Dear colleague,

Your tin solder joint, a few micrometres thick and held between two stiff pads, can be modelled as a sheared layer with an internal length $l$. The model gives the apparent shear modulus in closed form, and I derive it here from its premises.

\textbf{Premises.} The joint fills $-h/2<y<h/2$, and the pads meet it at $y=\pm h/2$. The material moves along $x$ by a small displacement $u(y)$ that depends on $y$ alone. A prime denotes $d/dy$, and $\gamma=u'$ is the engineering shear strain. The loading is quasi-static, body forces are absent, and the response is linear and elastic. The layer is homogeneous, with a shear modulus $G>0$ and a length $l>0$ that do not depend on $h$. The stored energy per unit area of the joint is
\begin{equation}
E[u]=\int_{-h/2}^{h/2}\frac{G}{2}\left(\gamma^2+l^2\gamma'^2\right)dy .
\label{energy}
\end{equation}
The second term charges energy for a strain that varies across the joint.

The pads are rigid and move apart along $x$ by a total displacement $\Delta>0$, so that $u(\pm h/2)=\pm\Delta/2$. Since \eqref{energy} contains $u''$, each wall needs a second condition. I take the strain to be continuous across the interface. A rigid pad has no strain, hence
\begin{equation}
\gamma(h/2)=\gamma(-h/2)=0 .
\label{clamp}
\end{equation}

You measure the force per area $\tau$ on a pad and the displacement $\Delta$. From these I define the mean strain and the apparent modulus,
\begin{equation}
\Gamma=\frac{\Delta}{h},\qquad G_{\rm eff}=\frac{\tau}{\Gamma}=\frac{\tau h}{\Delta}.
\label{def}
\end{equation}

\textbf{Equilibrium.} Let $u$ change by a small $\delta u$, with $\delta\gamma=\delta u'$. The first-order change of the energy is
\begin{equation}
\delta E=\int_{-h/2}^{h/2}G\left(\gamma\,\delta\gamma+l^2\gamma'\,\delta\gamma'\right)dy .
\end{equation}
Integrating the second term by parts once, and then the whole integral once more, gives
\begin{equation}
\delta E=\Big[m\,\delta\gamma+\tau\,\delta u\Big]_{-h/2}^{h/2}-\int_{-h/2}^{h/2}\tau'\,\delta u\,dy ,
\label{variation}
\end{equation}
with the abbreviations
\begin{equation}
\tau=G\left(\gamma-l^2\gamma''\right),\qquad m=Gl^2\gamma' .
\label{stress}
\end{equation}

Hold the pads fixed first. Then $\delta u=0$ and, by \eqref{clamp}, $\delta\gamma=0$ at both walls, so the bracket in \eqref{variation} vanishes. Equilibrium requires $\delta E=0$ for every such $\delta u$, and therefore $\tau'=0$. The quantity $\tau$ in \eqref{stress} is thus constant across the joint.

Now let the pad separation change by $\delta\Delta$ while the joint stays in equilibrium. The strain at the walls remains zero, so $\delta\gamma=0$ there, and \eqref{variation} reduces to $\delta E=\tau\,\delta\Delta$. The work done by your machine per unit area is the force per area times $\delta\Delta$. The constant $\tau$ is therefore the same force per area that enters \eqref{def}.

\textbf{Strain profile.} With $\tau$ constant, \eqref{stress} is a linear differential equation for the strain,
\begin{equation}
\gamma''-\frac{\gamma}{l^2}=-\frac{\tau}{Gl^2}.
\end{equation}
The constant $\tau/G$ is a particular solution, and $\cosh(y/l)$ and $\sinh(y/l)$ solve the homogeneous equation. The general solution is
\begin{equation}
\gamma(y)=\frac{\tau}{G}+A\cosh\frac{y}{l}+B\sinh\frac{y}{l}.
\label{general}
\end{equation}
Subtracting the two conditions \eqref{clamp} gives $2B\sinh(h/2l)=0$, hence $B=0$. Adding them gives $A=-(\tau/G)/\cosh(h/2l)$. The strain is therefore
\begin{equation}
\gamma(y)=\frac{\tau}{G}\left[1-\frac{\cosh(y/l)}{\cosh(h/2l)}\right].
\label{profile}
\end{equation}

Because $\cosh(y/l)$ grows with $|y|$, the strain is largest at the midplane and falls to zero at each wall. To see the boundary layer, let $d=h/2-y$ be the distance from the upper wall. Writing the hyperbolic functions as exponentials gives
\begin{equation}
\frac{\cosh(y/l)}{\cosh(h/2l)}=\frac{e^{-d/l}+e^{-(h-d)/l}}{1+e^{-h/l}} .
\end{equation}
For fixed $d/l$ and $h/l\to\infty$ this tends to $e^{-d/l}$, and the strain tends to $(\tau/G)(1-e^{-d/l})$. The strain deficit then decays over the distance $l$ from the wall.

The pads must also supply the quantity $m$ conjugate to the wall strain. From \eqref{stress} and \eqref{profile},
\begin{equation}
m(\pm h/2)=\mp\,\tau l\tanh\frac{h}{2l}.
\end{equation}
It does no work, since the strain at the wall is held at zero.

\textbf{Apparent modulus.} The displacement between the pads is the integral of the strain. The integral of $\cosh(y/l)$ over the joint is $2l\sinh(h/2l)$, so
\begin{equation}
\Delta=\int_{-h/2}^{h/2}\gamma\,dy=\frac{\tau}{G}\left[h-2l\tanh\frac{h}{2l}\right].
\label{delta}
\end{equation}
The bracket is positive because $\tanh x<x$ for $x>0$. Inserting \eqref{delta} into \eqref{def} gives the result,
\begin{equation}
\boxed{\;G_{\rm eff}=\frac{G}{1-\dfrac{2l}{h}\tanh\dfrac{h}{2l}}\;}
\label{main}
\end{equation}

Equation \eqref{delta} has a direct reading. At the same $\tau$, a layer without the gradient term would shear by $\tau h/G$. Your joint shears as such a layer would if its thickness were reduced by $2l\tanh(h/2l)$. The material keeps its modulus $G$, and the stiffening comes from the shortfall of the strain \eqref{profile} below $\tau/G$.

\textbf{Energy balance.} The energy provides a second route to the same modulus. Integrating the gradient term of \eqref{energy} by parts gives
\begin{equation}
E=\frac12\Big[m\gamma\Big]_{-h/2}^{h/2}+\frac12\int_{-h/2}^{h/2}\tau\gamma\,dy=\frac12\,\tau\Delta=\frac12\,G_{\rm eff}\,h\,\Gamma^2 .
\label{clapeyron}
\end{equation}
The bracket vanishes by \eqref{clamp}, and $\tau$ leaves the integral because it is constant. The modulus obtained from force and displacement is thus also the one that measures the stored energy.

\textbf{Minimum property.} Let $v$ be any other twice continuously differentiable displacement that meets the same four wall conditions, and put $w=v-u$. Then $w=w'=0$ at both walls, and
\begin{equation}
E[v]=E[u]+\int_{-h/2}^{h/2}G\left(\gamma w'+l^2\gamma'w''\right)dy+\int_{-h/2}^{h/2}\frac G2\left(w'^2+l^2w''^2\right)dy .
\end{equation}
The middle integral has the form treated in \eqref{variation}, with $w$ in place of $\delta u$, and it vanishes because $\tau'=0$ and the wall terms are zero. The last integral is positive unless $w'=0$ throughout, which together with $w=0$ at the walls means $v=u$. The equilibrium displacement is therefore the unique minimiser of the energy at given $\Delta$. By \eqref{clapeyron}, any admissible trial strain with mean $\Gamma$ then gives an upper bound on $G_{\rm eff}$.

\textbf{Dependence on thickness.} Let $x=h/2l$ and $s(x)=\tanh x/x$, so that $G_{\rm eff}/G=1/(1-s)$. Differentiation gives
\begin{equation}
\frac{ds}{dx}=\frac{2x-\sinh 2x}{2x^2\cosh^2x}<0 ,
\label{mono}
\end{equation}
since $\sinh 2x>2x$ for $x>0$. At fixed $l$ and $G$, a thinner joint is therefore stiffer. The function $s$ falls from 1 at $x\to0$ to 0 at $x\to\infty$, so $G_{\rm eff}/G$ takes each value above 1 once. If you know $G$ and $h$, one reading of $G_{\rm eff}>G$ thus fixes $l$ within the model.

\textbf{Thick joint.} Put $t=\tanh x=(e^{2x}-1)/(e^{2x}+1)$. Subtracting $1+1/x$ from the modulus ratio and bringing everything over one denominator gives
\begin{equation}
\frac{G_{\rm eff}}{G}-1-\frac1x=\frac{t(1+x)-x}{x(x-t)}=\frac{e^{2x}-1-2x}{x\,(x-t)\,(e^{2x}+1)} .
\label{lowerid}
\end{equation}
For $x\to\infty$ the right side, multiplied by $x^2$, tends to 1. With $1/x=2l/h$ this means
\begin{equation}
G_{\rm eff}=G\left[1+\frac{2l}{h}+\frac{4l^2}{h^2}+O\!\left(\frac{l^3}{h^3}\right)\right],\qquad h\gg l .
\label{thick}
\end{equation}
The leading correction counts one length $l$ for each wall.

\textbf{Thin joint.} For small $x$ the series $\tanh x=x-x^3/3+2x^5/15+O(x^7)$ gives
\begin{equation}
1-\frac{\tanh x}{x}=\frac{x^2}{3}\left[1-\frac{2x^2}{5}+O(x^4)\right].
\end{equation}
Taking the reciprocal and inserting $x=h/2l$ yields
\begin{equation}
G_{\rm eff}=G\left[\frac{12\,l^2}{h^2}+\frac65+O\!\left(\frac{h^2}{l^2}\right)\right],\qquad h\ll l .
\label{thin}
\end{equation}
The modulus then grows as the inverse square of the thickness.

\textbf{Bounds at any thickness.} The leading thick-joint form is also a lower bound. Since $e^{2x}>1+2x$ and $x>t$ for $x>0$, the right side of \eqref{lowerid} is positive.

An upper bound follows from the minimum property. Take the parabolic trial strain
\begin{equation}
\gamma_{\rm t}(y)=\frac{3\Gamma}{2}\left(1-\frac{4y^2}{h^2}\right),
\end{equation}
which vanishes at both walls and has mean $\Gamma$. Its two energy integrals are
\begin{equation}
\int_{-h/2}^{h/2}\gamma_{\rm t}^2\,dy=\frac65\,h\Gamma^2,\qquad
\int_{-h/2}^{h/2}\gamma_{\rm t}'^2\,dy=\frac{12\,\Gamma^2}{h}.
\end{equation}
The trial energy is therefore $\frac12Gh\Gamma^2(6/5+12l^2/h^2)$. The stress that \eqref{stress} assigns to the parabola varies with $y$, so the parabola is not the equilibrium strain and its energy lies strictly above the minimum. Together the two bounds read
\begin{equation}
1+\frac{2l}{h}<\frac{G_{\rm eff}}{G}<\frac65+\frac{12\,l^2}{h^2}
\qquad\text{for all } h>0,\; l>0 .
\label{bracket}
\end{equation}
The upper bound coincides with the first two terms of \eqref{thin}.

How closely does each bound follow the modulus as the joint goes from thin to thick? The plot shows $G_{\rm eff}/G$ from \eqref{main} with both bounds of \eqref{bracket} against $h/l$, the only parameter on which these ratios depend. The modulus runs along the upper bound in thin joints and passes over to the lower bound in thick ones.

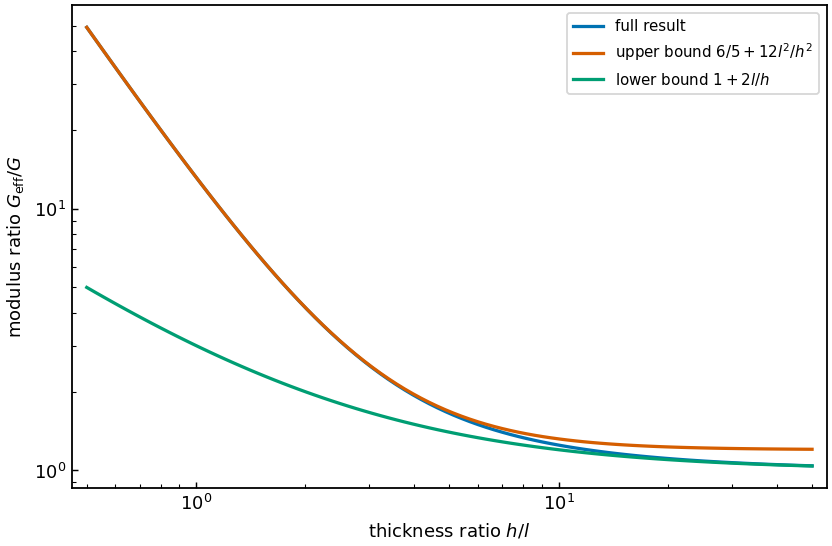

For a reading $r=G_{\rm eff}/G>1$, the left inequality gives $l<(r-1)h/2$. If also $r>6/5$, the right inequality gives $l>h\sqrt{(r-6/5)/12}$. You can thus enclose $l$ before solving \eqref{main} for it.

\textbf{A series of thicknesses.} Suppose you prepare joints of several thicknesses with the same $G$ and $l$. The compliance per area $C=\Delta/\tau$ follows from \eqref{delta}, and its slope is
\begin{equation}
\frac{dC}{dh}=\frac1G\tanh^2\frac{h}{2l}.
\end{equation}
For $h\gg l$ the slope tends to $1/G$. The compliance itself obeys
\begin{equation}
C-\frac{h-2l}{G}=\frac{2l}{G}\left(1-\tanh\frac{h}{2l}\right)=\frac{4l}{G\,(e^{h/l}+1)} ,
\end{equation}
and so approaches a straight line as $h/l$ grows. That line has slope $1/G$ and meets the thickness axis at $h=2l$. A plot of $C$ against $h$ for thick joints thus yields both parameters, without a separate value of $G$.

\textbf{Role of the wall condition.} Suppose instead that neither pad constrains the strain. Then $\delta\gamma$ is free at the walls, and \eqref{variation} requires $m=0$ there, that is $\gamma'=0$. Applied to \eqref{general}, these two conditions give $A=B=0$. The strain is then uniform, $\gamma=\tau/G$, and $G_{\rm eff}=G$ at every thickness. The gradient energy alone does not stiffen the joint; the clamped wall strain is needed as well.

If one pad clamps the strain and the other leaves it free, symmetry gives the answer. In a joint of thickness $2h$ clamped on both sides, $\gamma'=0$ at the midplane. Each half therefore satisfies the conditions of the mixed joint of thickness $h$, with the same $\tau$ and half the displacement. Replacing $h$ by $2h$ in \eqref{main} gives
\begin{equation}
G_{\rm eff}^{\rm mixed}=\frac{G}{1-\dfrac{l}{h}\tanh\dfrac{h}{l}} .
\end{equation}
For $h\gg l$ its leading correction is $l/h$, half of that in \eqref{thick}, because one wall contributes instead of two.

\textbf{Numerical illustration.} Take a model joint of thickness $h=$ 3000 nm with both pads clamping the strain, and displace the pads by $\Delta=$ 1.5 nm. For the model solder I assume $G=$ 20 GPa and $l=$ 200 nm. The results below belong to this model and are not measured properties of tin.

The thickness parameter is $h/2l=$ 7.50, and the mean strain is $\Gamma=$ 0.0500 percent. The thickness missing from the shear response is $2l\tanh(h/2l)=$ 400 nm. Equation \eqref{main} then gives
\begin{equation}
G_{\rm eff}=23.1\ \mathrm{GPa},
\end{equation}
which exceeds $G$ by 15.4 percent. The bounds \eqref{bracket} place it between 22.7 GPa and 25.1 GPa. The force per area on the pads is $\tau=G_{\rm eff}\Gamma=$ 11.5 MPa, whereas the same displacement without the gradient term would need $G\Gamma=$ 10.0 MPa.